Adjoint formula for dopant-induced threshold spread: a two-cell junctionless nanowire

1. The question

Take the threshold voltage to be the gate voltage V_G at which the drain current reaches a fixed value. The number of donors in each part of the channel is random, so this gate voltage is random too. Its spread follows from two things: how strongly the current responds to one donor at each position, and how strongly it responds to the gate. A single linear solve supplies both. Below, the general formula is derived first. A nanowire of two cells is then solved in closed form and compared with it.

2. The general statement

Collect the unknowns of the device (potentials, carrier variables) in a vector u, and write the device equations as F(u) = 0. These equations also contain V_G and the donor numbers. Let J = ∂F/∂u be the Jacobian at the nominal operating point, and let J be invertible. A small change of a parameter p then changes u by du, where

J du = s dp,  s = −∂F/∂p.

Let the terminal current depend on the parameters through u alone, so that dI = cᵀ du with c = ∂I/∂u. Define the adjoint vector a by

Jᵀ a = c.

Then dI = cᵀ J⁻¹ s dp = aᵀ s dp. The vector a does not depend on which parameter was changed. One solve therefore serves every donor position and the gate:

k(r) = aᵀ s_r  (current change per donor added at r),
g_m = aᵀ s_G  (current change per volt on the gate).

If the fixed charge enters the charge-balance equations with the coefficient −1, the components of a that belong to these equations give the current change per unit of added fixed charge at each position.

Now hold the current fixed. A deviation δN(r) of the donor density from its mean N(r) must be balanced by the gate:

0 = ∫ k(r) δN(r) d³r + g_m δV_G.

Let the donors be placed independently, with Poisson statistics. Donor numbers in separate volumes are then uncorrelated, and the variance of each number equals its mean. It follows that

σ²(V_G) = (1/g_m²) ∫ N(r) k(r)² d³r.

The premises are a response of first order in δN, Poisson statistics, and g_m ≠ 0. If a donor also changed the mobility, then s_r would gain a term and k would gain the explicit derivative of I. In the model below the mobility is fixed.

3. The smallest nanowire

The model is an n-type junctionless silicon wire with a gate all around it. Its channel is cut into two equal cells in series, cell 1 at the source and cell 2 at the drain. The gate has two segments, one per cell, joined electrically but with different flat-band voltages V₁ and V₂. This makes the two cells unequal, so that the position of a donor matters.

Conventions: q is the positive elementary charge, V_T = k_B T/q, and I is positive from drain to source. Every donor is ionised and carries the charge +q. Within a cell, all charge is spread evenly over the cross-section, and ψᵢ is the potential averaged over that section. No axial field leaves the outer ends of the channel.

The zero of ψ is chosen where the electron number of a cell equals its nominal donor number M. To lowest order in the drain voltage V_D,

nᵢ = M exp(ψᵢ/V_T).

The prefactor M is a fixed reference here. It stays the same when a donor is added, because the added donor acts through ψ.

Charge balance gives one equation per cell, with Mᵢ the actual donor number:

F₁ = C_g (ψ₁ − V_G + V₁) + C_c (ψ₁ − ψ₂) + q (n₁ − M₁) = 0
F₂ = C_g (ψ₂ − V_G + V₂) + C_c (ψ₂ − ψ₁) + q (n₂ − M₂) = 0

C_g couples a cell to the gate and C_c couples the two cells to each other. The third unknown is the quasi-Fermi potential φ between the cells, with the source at 0 and the drain at V_D. With cell conductances Gᵢ = q μ nᵢ/L², current continuity reads

F₃ = G₁ φ − G₂ (V_D − φ) = 0.

The current at the source terminal is I = G₁ φ. Solving F₃ = 0 gives φ = w₁ V_D, where

w₁ = n₂/(n₁ + n₂),  w₂ = n₁/(n₁ + n₂).

These are the fractions of V_D that fall across cells 1 and 2. The cell with fewer electrons takes the larger fraction.

The capacitances follow from the geometry. For a charge Q spread evenly through a cylinder of radius R and length L, the potential at radius r lies above the surface potential by Q (1 − r²/R²)/(4π ε_s L). The average of 1 − r²/R² over the section is 1/2. Adding the drop across an oxide of thickness t gives

1/C_g = ln(1 + t/R)/(2π ε_ox L) + 1/(8π ε_s L).

The cell centres are a distance L apart, so C_c = ε_s π R²/L.

4. One adjoint solve

Write Qᵢ = q nᵢ/V_T for the electron capacitance of a cell, and Dᵢ = C_g + C_c + Qᵢ. Differentiating the three equations with respect to (ψ₁, ψ₂, φ) gives the rows of J:

row 1: D₁, −C_c, 0
row 2: −C_c, D₂, 0
row 3: I/V_T, −I/V_T, G₁ + G₂

The current I = G₁ φ gives c = (I/V_T, 0, G₁). The second entry is zero, since the source current contains ψ₂ only through φ.

Solve Jᵀ a = c from the last line upwards. The last line is (G₁ + G₂) a₃ = G₁, so a₃ = w₂. The other two lines become

D₁ a₁ − C_c a₂ = (I/V_T)(1 − w₂) = w₁ I/V_T
−C_c a₁ + D₂ a₂ = w₂ I/V_T

The adjoint has turned the series connection into a simple weighting: each cell counts with its fraction of the voltage drop. With Δ = D₁D₂ − C_c², which is positive, the solution is

a₁ = (I/V_T)(w₁ D₂ + w₂ C_c)/Δ
a₂ = (I/V_T)(w₂ D₁ + w₁ C_c)/Δ

Reading the current at the drain changes c to (0, I/V_T, −G₂). The solution then has a₃ = −w₁, while a₁ and a₂ stay the same. The donor response does not depend on the terminal at which the current is read.

5. From the adjoint to the spread

A donor added to cell 1 has the source vector (q, 0, 0), and one added to cell 2 has (0, q, 0). One volt on the gate has the source vector (C_g, C_g, 0). Hence

k₁ = q a₁,  k₂ = q a₂,  g_m = C_g (a₁ + a₂).

Inside each cell k is constant, so the integral of N k² over the wire becomes the sum M k₁² + M k₂². The general formula gives

σ² = (q² M/C_g²)(a₁² + a₂²)/(a₁ + a₂)².

Introduce the asymmetry η = (a₁ − a₂)/(a₁ + a₂). Inserting a₁ and a₂ and multiplying numerator and denominator by Q₁ + Q₂ yields

η = (Q₂ − Q₁)(C_g + Q₁ + Q₂) / [(C_g + 2C_c)(Q₁ + Q₂) + Q₁² + Q₂²],

σ = [q √M/(√2 C_g)] √(1 + η²).

This is the closed result. Mobility, drain voltage and current have cancelled. The gate shift per added donor is

δV_G = −(q/2C_g)(1 + η) for cell 1,
δV_G = −(q/2C_g)(1 − η) for cell 2.

The minus sign says that an added donor brings electrons into the wire, so the gate has to be lowered to restore the current.

Three consequences follow.

Equal cells. If n₁ = n₂, then η = 0 and σ = q√M/(√2 C_g). With the total donor number 2M and the total gate capacitance 2C_g, this is σ = q√(2M)/(2C_g): the standard deviation of the total donor charge divided by the total gate capacitance.

Unequal cells. Both a₁ and a₂ are positive, so |η| < 1. At given M and C_g, the asymmetry raises σ by a factor √(1 + η²), which stays below √2.

Few electrons. When Q₁ and Q₂ tend to zero at a fixed ratio n₁/n₂, the asymmetry tends to

η → [C_g/(C_g + 2C_c)] (w₁ − w₂).

Axial coupling then shares the effect of a donor between the cells and reduces the asymmetry.

6. Numbers

The wire has radius 5 nm, cell length 10 nm, oxide thickness 1 nm and mean donor density 10¹⁹ cm⁻³, at 300 K. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The relative permittivity of the oxide, 3.9, and the electron mobility, 100 cm²/(V s), are assumed, so the results are those of the model.

Each cell then has a mean of M = 7.85 donors, with C_g = 8.17 aF and C_c = 0.814 aF.

The operating point is set by the electron numbers: n₁ = 0.05 M and n₂ = 0.2 M. The charge balance then fixes the voltages without iteration. The flat-band voltages must differ by V₁ − V₂ = 66.1 mV, and the gate sits at V_G − V₁ = −227 mV. At V_D = 1 mV the current is 5.03 × 10⁻⁹ A.

Quantity | cell 1 | cell 2
Mean electron number | 0.393 | 1.57
Fraction of V_D | 0.800 | 0.200
k, A per donor | 2.22 × 10⁻⁹ | 4.30 × 10⁻¹⁰
k/g_m, mV per donor | 16.4 | 3.19

The transconductance is g_m = 1.35 × 10⁻⁷ A/V and the asymmetry is η = 0.675. The spread is

σ(V_G) = 46.9 mV.

With equal cells, the same M and C_g would give 38.9 mV. Cell 1 holds half of the mean donor number but contributes 96.4 % of the variance, because k enters squared.

The electron number n₁ of cell 1 is varied in the plot of σ(V_G), while n₂ = 0.2 M, the mean donor number M, the wire geometry and the temperature are held fixed. The spread is smallest at n₁ = n₂, where it takes the equal-cell value of 38.9 mV. It rises on both sides as the cells become unequal, but stays below the upper bound of √2 times that value.

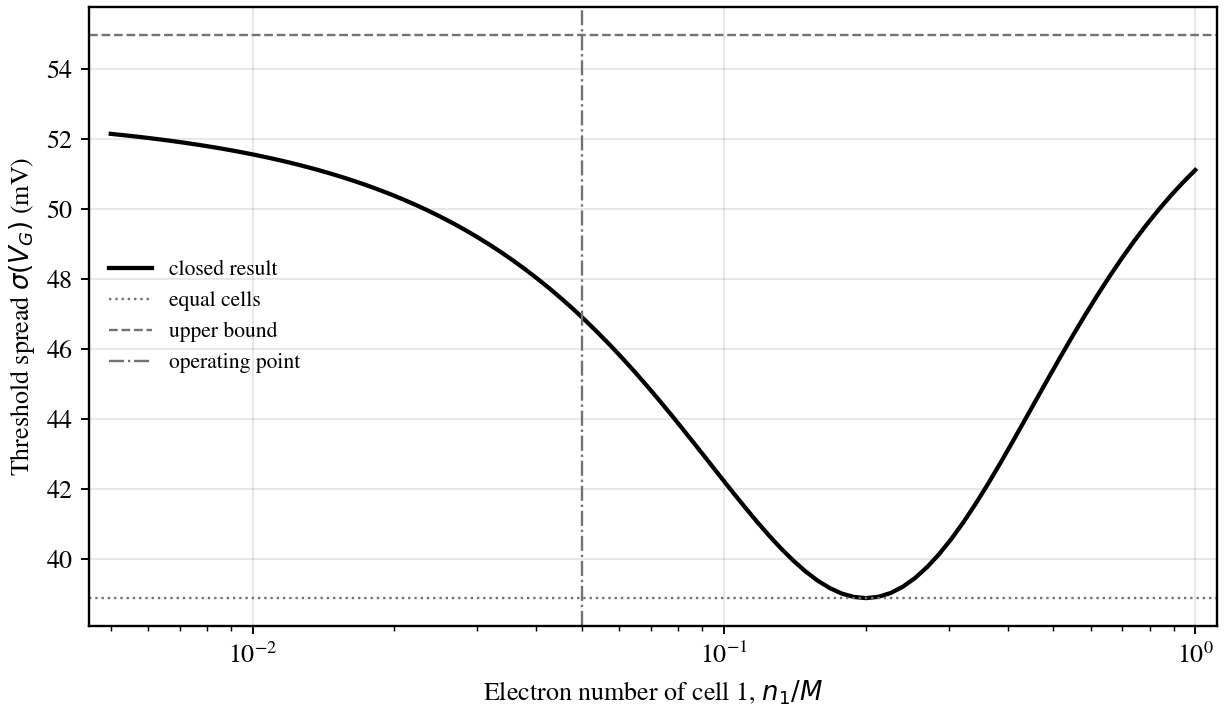

7. Comparison with the full nonlinear model

The adjoint result can be checked without any adjoint. At fixed V_D, constant current means that 1/n₁ + 1/n₂ is constant. This gives n₂ as a function of n₁. Subtracting F₂ from F₁ removes V_G and leaves one equation for n₁. With δ₁ and δ₂ donors added to the cells, and n₁⁰, n₂⁰ the nominal electron numbers, it reads

(C_g + 2C_c) V_T ln[(n₁ n₂⁰)/(n₂ n₁⁰)] + q (n₁ − n₂ − n₁⁰ + n₂⁰) = q (δ₁ − δ₂).

After n₁ is found, F₁ = 0 gives the gate shift. The table sets the full solution for one whole donor beside the adjoint value.

Change | adjoint, mV | full model, mV
Donor added to cell 1 | −16.4 | −15.8
Donor removed from cell 1 | 16.4 | 16.9
Donor added to cell 2 | −3.19 | −2.70
Donor removed from cell 2 | 3.19 | 3.82

The difference between the columns is the part of the response beyond first order. For small δ₁ and δ₂ the slopes of the full solution agree with −k₁/g_m and −k₂/g_m.

One combination agrees for changes of any size. Add one donor to each cell and lower V_G by q/C_g. Both charge-balance equations then hold with the old potentials, so the current is unchanged. The shift is exactly −q/C_g. The adjoint values give the same sum, since k₁ + k₂ = q (a₁ + a₂) = q g_m/C_g.

8. More cells, and the way back to the integral

Divide the channel into m cells with the same C_g and the same mean donor number M each, and keep the coupling between neighbours. Let ρᵢ = C_g kᵢ/(q g_m). The argument with one added donor per cell still holds, so the sum of all ρᵢ is 1. The general formula becomes

σ² = (q² M/C_g²) Σ ρᵢ².

By the Cauchy–Schwarz inequality Σ ρᵢ² ≥ 1/m, with equality when all ρᵢ are equal. For given M, C_g and m, the spread is therefore smallest when every cell has the same influence on the current. For m = 2, ρ₁ = (1 + η)/2 and ρ₂ = (1 − η)/2, which returns the closed result of section 5.

The numerical procedure keeps the same order for any mesh:

1. Solve the nominal device and keep J.
2. Form c from the terminal current and solve Jᵀ a = c once.
3. For each cell, form kᵢ = aᵀ sᵢ from the source vector of one donor.
4. Form g_m = aᵀ s_G from the source vector of the gate.
5. Sum Mᵢ kᵢ² over the cells, divide by g_m² and take the square root.

A direct calculation of the same responses in this model would take one linear solve per cell. The adjoint needs one solve in all, because there is one output current.